Appendix: Instantaneous valley equilibrium in n-type silicon

**The result and its assumption**

Strain ε, positive in extension, shifts the two valleys on cubic axis i by Ξd tr ε + Ξu εᵢᵢ. Let n be the electron density per undeformed volume and D = ∂n/∂μ at fixed temperature T, summed over all six valleys. In valley equilibrium the carriers change the isothermal elastic constants by

δc₁₁ = −2DΞu²/9, δc₁₂ = +DΞu²/9, δc₄₄ = 0.

The assumption examined here is that the valley populations follow the strain without delay. The other premises are kept: small strain, local charge neutrality, fixed T, and valley densities of states that strain shifts but does not reshape.

**Where it enters**

Let nᵢ be the density in the valley pair on axis i. Neutrality fixes Σnᵢ = n, so the chemical potential moves with the mean valley shift, and the equilibrium change is

δnᵢ(eq) = −(D/3) Ξu (εᵢᵢ − tr ε/3).

At given populations, the strain derivative of the free energy gives the carrier stress Ξd n + Ξu nᵢ. Its varying part is Ξu δnᵢ. Setting δnᵢ = δnᵢ(eq) yields the constants above; this is the step that needs instant equilibrium.

**The correction**

Let the populations relax by intervalley scattering with a single time τ:

dδnᵢ/dt = −[δnᵢ − δnᵢ(eq)]/τ.

For strain varying as exp(iωt), δnᵢ = δnᵢ(eq)/(1 + iωτ). Every carrier term therefore acquires the same factor:

δc(ω) = δc/(1 + iωτ) = δc [1 − iωτ − (ωτ)² + …].

For a thin bar along [100] with free sides, Young's modulus E obeys

1/E = 1/(3G) + 1/(9B), G = (c₁₁ − c₁₂)/2, B = (c₁₁ + 2c₁₂)/3.

The carriers leave B unchanged and shift the static G by −DΞu²/6. To first order in D,

δE/E = −K/(1 + iωτ), K = E D Ξu²/(18G²),

where E and G on the right are carrier-free values. The length-extensional frequency scales as √E, so through second order in ωτ

δf/f = −(K/2)[1 − (ωτ)²], 1/Q = Kωτ.

The first correction is thus a loss, linear in ωτ. The frequency itself is corrected at second order, upward.

**Size in an antimony-doped bar**

Take a model bar at 300 K with carrier-free frequency 10 MHz and 2 × 10¹⁹ cm⁻³ antimony donors, assumed fully ionised. The valleys are taken as parabolic, with assumed density-of-states mass 0.32 mₑ per valley, assumed Ξu = 9 eV and assumed τ = 1 ps. Fermi–Dirac statistics give D = 6.17 × 10²⁰ eV⁻¹ cm⁻³.

The compiled constants c₁₁ = 165.64 GPa and c₁₂ = 63.94 GPa (Oses 2018) are assumed to describe the carrier-free lattice. They give E = 130 GPa and K = 0.0224.

| Quantity | Model value |
|---|---|
| ωτ | 6.28 × 10⁻⁵ |
| Static frequency shift, −K/2 | −0.0112 |
| Loss, 1/Q = Kωτ | 1.41 × 10⁻⁶ |
| Corresponding Q | 7.12 × 10⁵ |
| Frequency correction, +K(ωτ)²/2 | 4.41 × 10⁻¹¹ |

In this model the delay changes the electronic softening by the fraction (ωτ)² = 3.95 × 10⁻⁹, while the same delay limits Q to 7.12 × 10⁵ when no other loss is present.

The loss rises linearly with ωτ and the frequency correction quadratically, so at the model bar's ωτ the loss is larger by a factor of 3.18 × 10⁴; the loss peaks at ωτ = 1, while the correction levels off beyond it. Both curves follow from the full factor 1/(1 + iωτ), to first order in D, with K held at 0.0224; the correction is measured from the static shift −K/2.

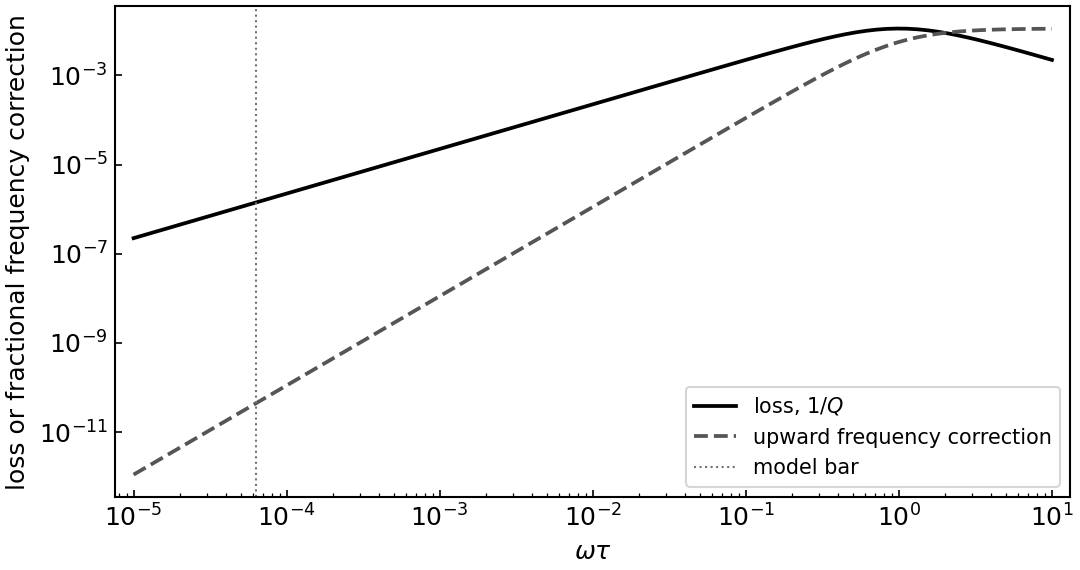

